\section*{Inductance of a signal via inside a ring of ground vias}

\subsection*{Model and conventions}

A signal via (index $0$) lies on the $z$ axis. Parallel to it, $N$ ground vias ($k=1,\dots,N$) are evenly spaced on a ring of radius $D$. All vias are cylinders of radius $a$, with axis distances $d_{ij}>2a$. Premises:
\begin{enumerate}
\item The vias are infinitely long, the permeability is $\mu_0$ throughout, the fields are magnetoquasistatic, and no current flows outside the vias.
\item The vias have no resistance. The ground vias are connected in parallel and return the whole signal current $I$. Currents and fluxes start from zero.
\item There is one basis function per via: its current $I_j$ flows along $z$ as a uniform sheet on its surface.
\end{enumerate}
A uniform sheet makes no field in its own interior, so the model has no internal inductance. The external loop inductance per length $L'$ is defined by the magnetic energy per length, $W'=\tfrac12L'I^2$. Write
\begin{equation}
L_0=\frac{\mu_0}{2\pi},\qquad \Lambda=\ln\frac{D}{a}.
\end{equation}

By Amp\`ere's law, via $j$ produces at distance $\rho\ge a$ from its axis the axial vector potential $-L_0I_j\ln(\rho/\ell)$, with $\ell$ an arbitrary length. The mean-value theorem for harmonic functions gives the average over the surface of another via at distance $d$:
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}\ln\frac{|d+ae^{i\theta}|}{\ell}\,d\theta=\ln\frac{d}{\ell}.
\end{equation}
With the convention $d_{ii}=a$, the mean potential on via $i$ and the energy are
\begin{equation}\label{eq:energy}
\bar A_i=-L_0\sum_{j=0}^{N}I_j\ln\frac{d_{ij}}{\ell},\qquad
W'=\frac12\sum_{i=0}^{N}I_i\bar A_i .
\end{equation}
The length $\ell$ drops out because the currents sum to zero.

\subsection*{Loop matrix}

Put $I_0=I$ and $I_k=-x_kI$, with $\sum_kx_k=1$. Loop $k$ consists of the signal via and ground via $k$. By \eqref{eq:energy}, its flux per length, averaged over the two surfaces, is
\begin{equation}\label{eq:matrix}
\Phi'_k=\bar A_0-\bar A_k=L_0I\sum_{l=1}^{N}M_{kl}x_l,\qquad
M_{kl}=\ln\frac{D^2}{a\,d_{kl}} .
\end{equation}
The diagonal entries are $M_{kk}=2\Lambda$. Since $W'=\tfrac12I\sum_kx_k\Phi'_k$,
\begin{equation}\label{eq:form}
L'=L_0\,x^{\mathsf T}Mx .
\end{equation}
Parallel loops share one voltage, hence one flux, so all components of $Mx$ are equal. This is also the condition for \eqref{eq:form} to be stationary at $\sum_kx_k=1$. The matrix $M$ is positive definite, because any nonzero set of loop currents makes a field of positive energy. The current division is therefore unique and minimises $L'$.

\subsection*{Smallest model: two ground vias}

For $N=1$ the matrix is the single number $2\Lambda$, and $L'=2L_0\Lambda$. No distance between ground vias enters. The smallest model containing one is $N=2$, the row ground--signal--ground with $d_{12}=2D$:
\begin{equation}
M=\begin{pmatrix}2\Lambda&\Lambda-\ln2\\ \Lambda-\ln2&2\Lambda\end{pmatrix}.
\end{equation}
The eigenvector $(1,1)$ has eigenvalue $3\Lambda-\ln2$. The eigenvector $(1,-1)$, a current circulating between the ground vias, has eigenvalue $\Lambda+\ln2$. For $x=(\tfrac12+\delta,\tfrac12-\delta)$,
\begin{equation}
\frac{L'}{L_0}=\frac{3\Lambda-\ln2}{2}+2\delta^2(\Lambda+\ln2).
\end{equation}
The minimum is at $\delta=0$:
\begin{equation}\label{eq:two}
L'_{N=2}=L_0\left[\frac32\Lambda-\frac{\ln2}{2}\right].
\end{equation}
The term $-\tfrac12\ln2$ comes from the off-diagonal entries: the ground vias are $2D$ apart rather than $D$.

\subsection*{Four ground vias}

Neighbouring ground vias are $\sqrt2\,D$ apart and opposite ones $2D$. Then
\begin{equation}
M=\begin{pmatrix}2\Lambda&p&q&p\\ p&2\Lambda&p&q\\ q&p&2\Lambda&p\\ p&q&p&2\Lambda\end{pmatrix},\qquad
p=\Lambda-\tfrac12\ln2,\quad q=\Lambda-\ln2 .
\end{equation}
Its eigenvectors and eigenvalues are
\begin{equation}
\begin{aligned}
(1,1,1,1)&:& 2\Lambda+2p+q&=5\Lambda-2\ln2,\\
(1,0,-1,0),\ (0,1,0,-1)&:& 2\Lambda-q&=\Lambda+\ln2,\\
(1,-1,1,-1)&:& 2\Lambda-2p+q&=\Lambda .
\end{aligned}
\end{equation}
The last three vectors carry no net return current and have positive eigenvalues, so any admixture of them raises $L'$. Hence $x_k=\tfrac14$, and $L'/L_0$ is a quarter of the first eigenvalue:
\begin{equation}\label{eq:four}
L'_{N=4}=L_0\left[\frac54\Lambda-\frac{\ln4}{4}\right].
\end{equation}

\subsection*{General $N$}

Let $\omega=e^{2\pi i/N}$. For $k\ne l$ the distance is $d_{kl}=D\,|1-\omega^{l-k}|$, so $M_{kl}=\Lambda-\ln|1-\omega^{l-k}|$. Divide $u^N-1=\prod_{m=0}^{N-1}(u-\omega^m)$ by $u-1$ and let $u\to1$:
\begin{equation}\label{eq:chords}
\prod_{m=1}^{N-1}|1-\omega^m|=N .
\end{equation}
Every row of $M$ thus has the sum $2\Lambda+(N-1)\Lambda-\ln N$. The uniform division $x_k=1/N$ therefore gives equal fluxes and is the solution. By \eqref{eq:form}, $L'/L_0$ is the row sum divided by $N$:
\begin{equation}\label{eq:general}
L'=\frac{\mu_0}{2\pi}\left[\left(1+\frac1N\right)\ln\frac Da-\frac{\ln N}{N}\right].
\end{equation}
Under premises 1--3 this holds for any non-overlapping vias, with no expansion in $a/D$. It reproduces \eqref{eq:two} and \eqref{eq:four}, where the product \eqref{eq:chords} reads $2$ and $\sqrt2\cdot2\cdot\sqrt2=4$.

Rearranged,
\begin{equation}\label{eq:coax}
L'=L_0\ln\frac Da+\frac{L_0}{N}\ln\frac{D}{Na}.
\end{equation}
The first term is the inductance per length of a coaxial line with radii $a$ and $D$. The second is the change on replacing its shield by $N$ vias, and is positive for $Na<D$.

\subsection*{Numbers}

Take copper vias of diameter 5~$\mu$m, idealised as resistance-free by premise 2, and a ring of radius $D=40~\mu$m. Then $a=2.5~\mu$m and $D/a=16$, so $\Lambda=4\ln2=2.773$. The scale is $L_0=200$~nH/m.

The equal-flux condition can also be solved by numerical inversion of \eqref{eq:matrix}, which gives $L'=L_0/\sum_{kl}(M^{-1})_{kl}$. The table compares this with the general formula.
\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $L'/L_0$, closed form & $L'$ by inversion (nH/m) & $L'$ from \eqref{eq:general} (nH/m)\\
\hline
1 & $8\ln2$ & 1109.0 & 1109.0\\
2 & $\tfrac{11}{2}\ln2$ & 762.5 & 762.5\\
4 & $\tfrac92\ln2$ & 623.8 & 623.8\\
\hline
\end{tabular}
\end{center}
Four ground vias give $9/16$ of the single-return value. They exceed the coaxial term of \eqref{eq:coax}, 554.5~nH/m, by one eighth of that term.

The inductance per length $L'$ from \eqref{eq:general} is plotted against $N$, treated as continuous, at fixed $D/a=16$, with the three values found by inversion as points. The first few ground vias bring most of the reduction, and further ones change $L'$ little. The curve crosses the coaxial value at $N=D/a$, where the second term of \eqref{eq:coax} changes sign, and lies slightly below it beyond.

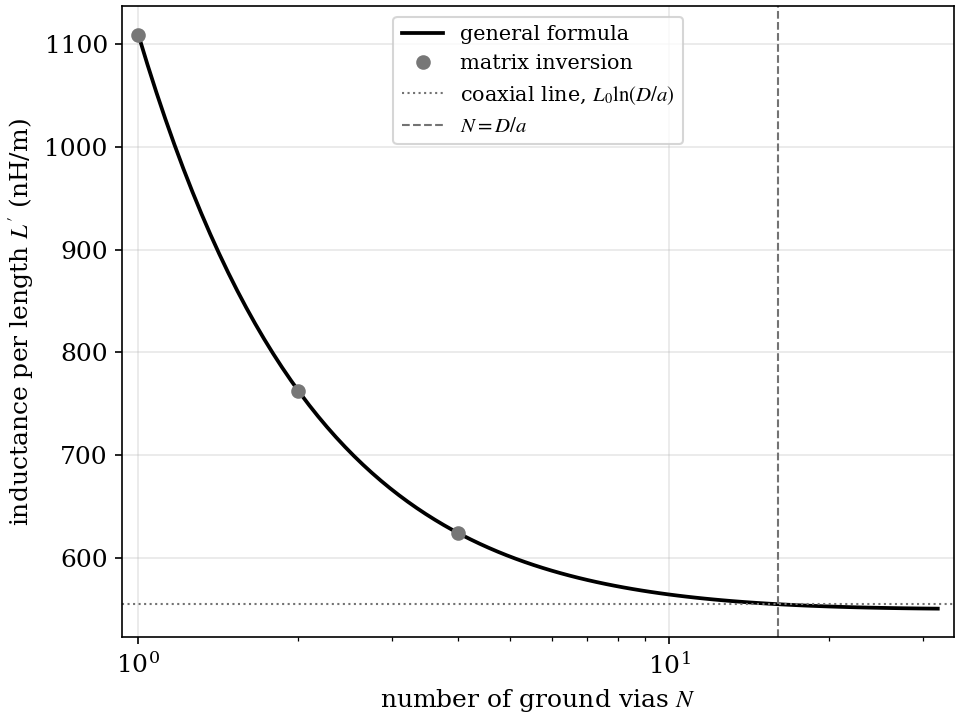

\subsection*{Where a small radius enters}

Drop premise 3. On resistance-free vias the surface current then arranges itself so that the potential is uniform on each surface, which is the condition for least energy at fixed $I$. Uniform sheets are one admissible distribution, so \eqref{eq:general} becomes an upper bound.

For the leading correction take $N\ge2$ fixed and $a/D$ small. Add to each ground via the sheet current $Ib\cos\theta/(2\pi a)$, with $\theta$ measured from the outward radial direction. It carries no net current. On its own surface it produces the potential $\tfrac12L_0Ib\cos\theta$, and so adds $b^2/4$ to $L'/L_0$.

At the axis of a ground via, the potential $A$ of the other uniform sheets has the radial slope
\begin{equation}
\frac{\partial A}{\partial r}=-L_0I\left[\frac1D-\frac{N-1}{2ND}\right]=-L_0I\,\frac{N+1}{2ND},
\end{equation}
since $\operatorname{Re}\,(1-\omega^m)^{-1}=\tfrac12$ for each of the other ground vias. The cross term adds $ba\,(\partial A/\partial r)/(L_0I)$ to $L'/L_0$. Summed over the ring,
\begin{equation}
\frac{\Delta L'}{L_0}=N\left[\frac{b^2}{4}-b\,\frac{N+1}{2N}\,\frac aD\right].
\end{equation}
The minimum lies at $b=(N+1)a/(ND)$. As $b>0$, the return current shifts towards the signal via, and
\begin{equation}\label{eq:shift}
\Delta L'=-L_0\,\frac{(N+1)^2}{4N}\left(\frac aD\right)^2 .
\end{equation}

No other term arises at this order. The $\sin\theta$ harmonic is not driven, by mirror symmetry. The first harmonic on the signal via is not driven, because the field of the ring vanishes at its centre. The mutual coupling of the added currents scales as $b^2(a/D)^2$, which is of fourth order. A harmonic $n\ge2$ is driven in proportion to $(a/D)^n$ and changes $L'$ at order $(a/D)^{2n}$.

For the four ground vias above, $b=0.0781$ and \eqref{eq:shift} gives $\Delta L'=-1.22$~nH/m. This lowers $L'$ by 0.20\,\%, to 622.6~nH/m. Equation \eqref{eq:general} thus solves the uniform-sheet model, and is the leading term for freely distributed surface currents when $a$ is much smaller than the spacings.